Slope of a field plate for constant lateral field

A depleted n-type film carries the donor charge q n_s per unit area. A conducting plate at source potential lies above it, separated by a dielectric of permittivity ε_d. The lateral field in the film has the constant magnitude E₀ when the dielectric thickness rises in proportion to the distance x from the point of zero film potential:

    t(x) = ε_d E₀ x / (q n_s).

The derivation first uses the gradual limit, in which the dielectric field is found from a vertical line at each x. It then shows that the straight plate satisfies the full two-dimensional equations as well.

1. Geometry and conventions

The x axis runs along the film from source to drain. The y axis points upward, from the film toward the plate. Nothing varies along the third direction.

    plate:       y = t(x)
    dielectric:  0 < y < t(x)
    film:        −h < y < 0
    substrate:   y < −h

The electrostatic potential is φ(x,y), and the plate has φ = 0. The potential of the film's top surface is V(x) = φ(x,0). The origin x = 0 is the point where V, extended as a straight line if necessary, reaches zero. The plate section under study covers x₁ ≤ x ≤ x₂ with 0 < x₁ < x₂.

The potential rises toward the drain, so E₀ = ∂φ/∂x is positive. The field component itself is E_x = −∂φ/∂x = −E₀. Thus E₀ denotes a magnitude, and the field vector points from drain to source. The elementary charge q is positive.

2. Premises

(a) The film is fully depleted. Its charge density is qN, with a uniform donor density N, and n_s = N h.

(b) The film's permittivity is ε_x for fields along x and ε_y for fields along y. A field along one of these axes gives no displacement along the other. Both values are uniform.

(c) The dielectric is uniform and isotropic, with permittivity ε_d, and holds no charge.

(d) The interface at y = 0 holds no sheet charge. Section 9 lifts this premise.

(e) No vertical displacement enters the film from below: D_y = 0 at y = −h.

(f) The lateral field is to be the same at every point of the film in the section: ∂φ/∂x = E₀ for −h < y < 0.

Premise (f) is the design target. The task is to find the plate shape t(x) that meets it.

3. Charge balance of a film slice

Gauss's law in the film reads

    ∂D_x/∂x + ∂D_y/∂y = qN,
    D_x = −ε_x ∂φ/∂x,   D_y = −ε_y ∂φ/∂y.

Integrate it over the film depth, from y = −h to y = 0. The right-hand side gives qNh = q n_s. The second term on the left gives the difference of D_y between the two faces:

    D_y(x,0) − D_y(x,−h) − ε_x ∫ (∂²φ/∂x²) dy = q n_s.

The donor charge of a slice therefore has three possible outlets: the top face, the bottom face and the two sides.

Premise (e) closes the bottom face. Premise (f) makes ∂φ/∂x independent of x, so ∂²φ/∂x² = 0 and the integral vanishes. As much lateral flux enters the slice on one side as leaves it on the other. What remains is

    D_y(x,0) = q n_s.     (A)

A constant lateral field thus requires the whole donor charge of each slice to send its flux upward through the top face. This requirement is the same at every x.

4. Potential inside the film

The film has a finite thickness, so its potential also varies with depth. This variation has to be compatible with premise (f). Integrating ∂φ/∂x = E₀ over x gives

    φ(x,y) = E₀ x + f(y),   −h < y < 0.

The choice of origin gives f(0) = 0, and hence

    V(x) = E₀ x.     (B)

Insert this form into Gauss's law. The lateral term vanishes, which leaves

    −ε_y f″(y) = qN.

Premise (e) gives f′(−h) = 0. One integration from −h to y yields

    f′(y) = −qN (y + h)/ε_y.

A second integration, from 0 to y, yields

    f(y) = −qN (y² + 2hy)/(2ε_y).

At the top face, −ε_y f′(0) = qNh = q n_s, in agreement with (A). At the bottom face,

    f(−h) = qN h²/(2ε_y) = q n_s h/(2ε_y).

The bottom of the film therefore lies above its top in potential by an amount that does not depend on x. This offset leaves the lateral field unchanged. It also shows which potential belongs in the plate formula: the potential V of the top surface, since the dielectric begins there.

An uncharged substrate of uniform permittivity, in which a field along x gives no displacement along y, can satisfy premise (e) with the potential φ = E₀ x + f(−h) for y < −h. This potential is continuous at the lower face, has no vertical field and has a constant lateral field. Its displacement is therefore uniform, with zero divergence and D_y = 0.

5. The dielectric in the gradual limit

The potential in the dielectric obeys Laplace's equation,

    ∂²φ/∂x² + ∂²φ/∂y² = 0.

The gradual limit drops the first term. The potential is then linear in y along each vertical line. It has the value V(x) at y = 0 and zero at y = t(x):

    φ(x,y) = V(x) [1 − y/t(x)].     (C)

The upward displacement is

    D_y = −ε_d ∂φ/∂y = ε_d V(x)/t(x).

This is the charge per unit area of a parallel-plate capacitor with the local voltage V(x) and the local thickness t(x).

6. The plate slope

Without interface charge, D_y is continuous at y = 0. Equate the dielectric displacement to the film's requirement (A):

    ε_d V(x)/t(x) = q n_s.

Solve for the thickness and insert V(x) = E₀ x from (B):

    t(x) = ε_d V(x)/(q n_s) = ε_d E₀ x/(q n_s).

The plate is a straight incline with the slope

    s = dt/dx = ε_d E₀/(q n_s).

A second form is useful. Define the vertical field in the dielectric,

    E_d = q n_s/ε_d.

Then

    s = E₀/E_d.

The vertical field E_d is fixed by the film charge and the dielectric. The local voltage grows along x, so the thickness has to grow in the same proportion to hold the vertical field at E_d.

The film permittivities ε_x and ε_y are absent from the slope. The first dropped out because the lateral flux is constant. The second sets the potential variation with depth, while the flux through the top face is set by the charge.

7. The same plate without the gradual limit

Insert the thickness into (C):

    φ(x,y) = E₀ x [1 − y/(s x)] = E₀ x − (E₀/s) y = E₀ x − E_d y.     (D)

This potential is linear in both coordinates, so both of its second derivatives vanish. The term dropped in section 5 is zero for this solution, whatever the value of s. The boundary conditions also hold:

    at y = 0:    φ = E₀ x and D_y = ε_d E_d = q n_s;
    at y = s x:  φ = E₀ x − E_d s x = 0.

Together with the film and substrate potentials of section 4, expression (D) solves the full two-dimensional problem in the section under study. The gradual limit is a route to the result and not a condition on the slope.

No other plate profile meets the same target. To see this, suppose that the dielectric under a profile t(x) > 0 has a potential φ₂ with the same surface data: φ₂ = E₀ x and ∂φ₂/∂y = −E_d at y = 0. Subtract (D) and call the difference u. Both u and ∂u/∂y vanish on the line y = 0. Extend u by zero to y < 0. The extended function and its gradient are continuous across the line, and Laplace's equation holds on both sides, so the extended function is harmonic across the line. A harmonic function that is zero on an open part of a connected region is zero throughout that region. Hence u = 0 and φ₂ = E₀ x − E_d y. The plate has to lie where this potential is zero, which is t = E₀ x/E_d.

8. Field and charge at the plate

The field in the dielectric follows from (D):

    E_x = −E₀,   E_y = E_d,   |E| = √(E₀² + E_d²).

It is uniform. The direction along the plate is (1, s), and its scalar product with the field is −E₀ + s E_d = 0. The field therefore meets the plate at a right angle, as it must at a conductor.

The dielectric has to withstand |E|, which is larger than the vertical part E_d by the factor √(1 + s²).

The charge on the plate follows from the flux that reaches it. Over a horizontal distance dx, the upward flux from the film is q n_s dx. The dielectric also carries lateral flux toward the source. The amount crossing a vertical cut is ε_d E₀ t(x), which grows with x because the dielectric becomes thicker. The amount entering on the drain side exceeds the amount leaving on the source side by

    ε_d E₀ s dx = q n_s s² dx,

where ε_d E₀ = s q n_s was used. Both contributions end on the plate, so its charge per unit horizontal length and unit width is

    −q n_s (1 + s²).

The minus sign appears because the flux lines end there. The purely vertical count of section 5 gives −q n_s, and the fraction s² is the lateral contribution.

9. Consequences for the design

Voltage at the drain end. The top surface at x₂ has the potential V₂ = E₀ x₂. The thickness there is

    t(x₂) = ε_d V₂/(q n_s).

The end thickness is set by the end voltage and does not depend on the plate length. For the same V₂, a larger x₂ gives a smaller lateral field E₀ = V₂/x₂ and a smaller slope, and the plate ends at the same height.

One slope, one field. For given n_s and ε_d, a plate of slope s permits the constant field E₀ = s q n_s/ε_d and no other constant field. The voltage along the section then has to be E₀(x₂ − x₁). If the ends impose a different voltage, the lateral field cannot be constant.

Matching the ends. Suppose that the potentials on the vertical cuts at x₁ and x₂ are those of sections 4 and 7, in the film and in the dielectric. The solution between the cuts is then unique. Let w be the difference of two solutions with these end values. It is zero on the plate and on the cuts, and its vertical displacement is zero at y = −h. Multiply the charge-free Gauss law for w by w and integrate by parts over film and dielectric. The boundary terms vanish, and those at y = 0 cancel because w and its vertical displacement are continuous. This leaves

    ∫ [ε_x (∂w/∂x)² + ε_y (∂w/∂y)²] dx dy = 0,

with both permittivities equal to ε_d in the dielectric. The integrand is nowhere negative, so w is constant, and its zero value on the plate makes it zero everywhere. The inclined plate together with matched ends therefore enforces the constant field.

Interface charge. Let the interface at y = 0 hold a uniform sheet charge σ, with q n_s + σ > 0. Gauss's law across the interface adds σ to the displacement entering the dielectric:

    ε_d V(x)/t(x) = q n_s + σ.

The thickness becomes

    t(x) = ε_d E₀ x/(q n_s + σ).

Positive interface charge calls for a flatter plate, and negative interface charge for a steeper one.

10. Numerical illustration: lateral Ga₂O₃ MOSFET under SiO₂

The model film is depleted Ga₂O₃ with n_s = 5 × 10¹² cm⁻². Its thickness is assumed to be h = 200 nm. The dielectric is modelled as SiO₂ with an assumed relative permittivity of 3.9. The design target is E₀ = 5 × 10⁵ V/cm, and the section ends at x₂ = 10 µm. The interface charge is set to zero.

The film normal is taken along a* and the x axis along b. The twofold axis b of space group 12 forbids a coupling between fields along b and displacement along a*, as premise (b) requires. The static relative permittivity along a* is 10.2 at room temperature (compiled value, Gopalan 2020). It enters the potential difference across the film and not the slope.

Vertical field in the dielectric:

    E_d = q n_s/ε_d = 2.32 × 10⁶ V/cm.

Plate slope and angle to the film:

    s = E₀/E_d = 0.216,
    arctan s = 12.2 degrees.

Thickness and surface potential along the plate:

    x = 1 µm:  t = 0.216 µm,  V = 50 V
    x = 2 µm:  t = 0.431 µm,  V = 100 V
    x = 5 µm:  t = 1.08 µm,  V = 250 V
    x = 10 µm:  t = 2.16 µm,  V = 500 V

The total field in the dielectric is √(E₀² + E_d²) = 2.37 × 10⁶ V/cm. The bottom of the film lies q n_s h/(2ε_y) = 8.87 V above its top surface at every x.

The plate is a straight incline for each target field, and doubling E₀ doubles its height at every x. The lines show t(x) for E₀ = 2.5 × 10⁵, 5 × 10⁵ and 1 × 10⁶ V/cm, with n_s = 5 × 10¹² cm⁻² and the relative permittivity 3.9 of the dielectric held fixed.

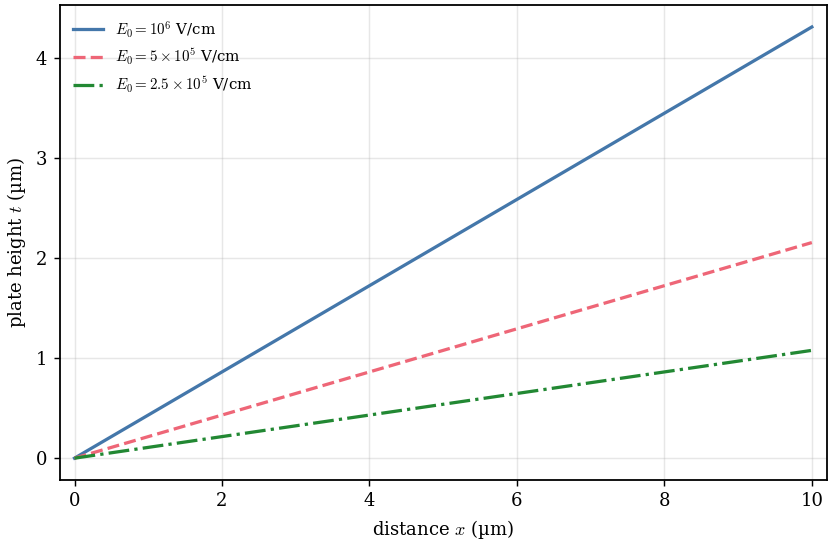

For this model device, a straight plate that rises by 0.216 µm per µm of lateral distance gives the film the constant lateral field of 5 × 10⁵ V/cm, provided that the ends of the section are held at the matching potentials.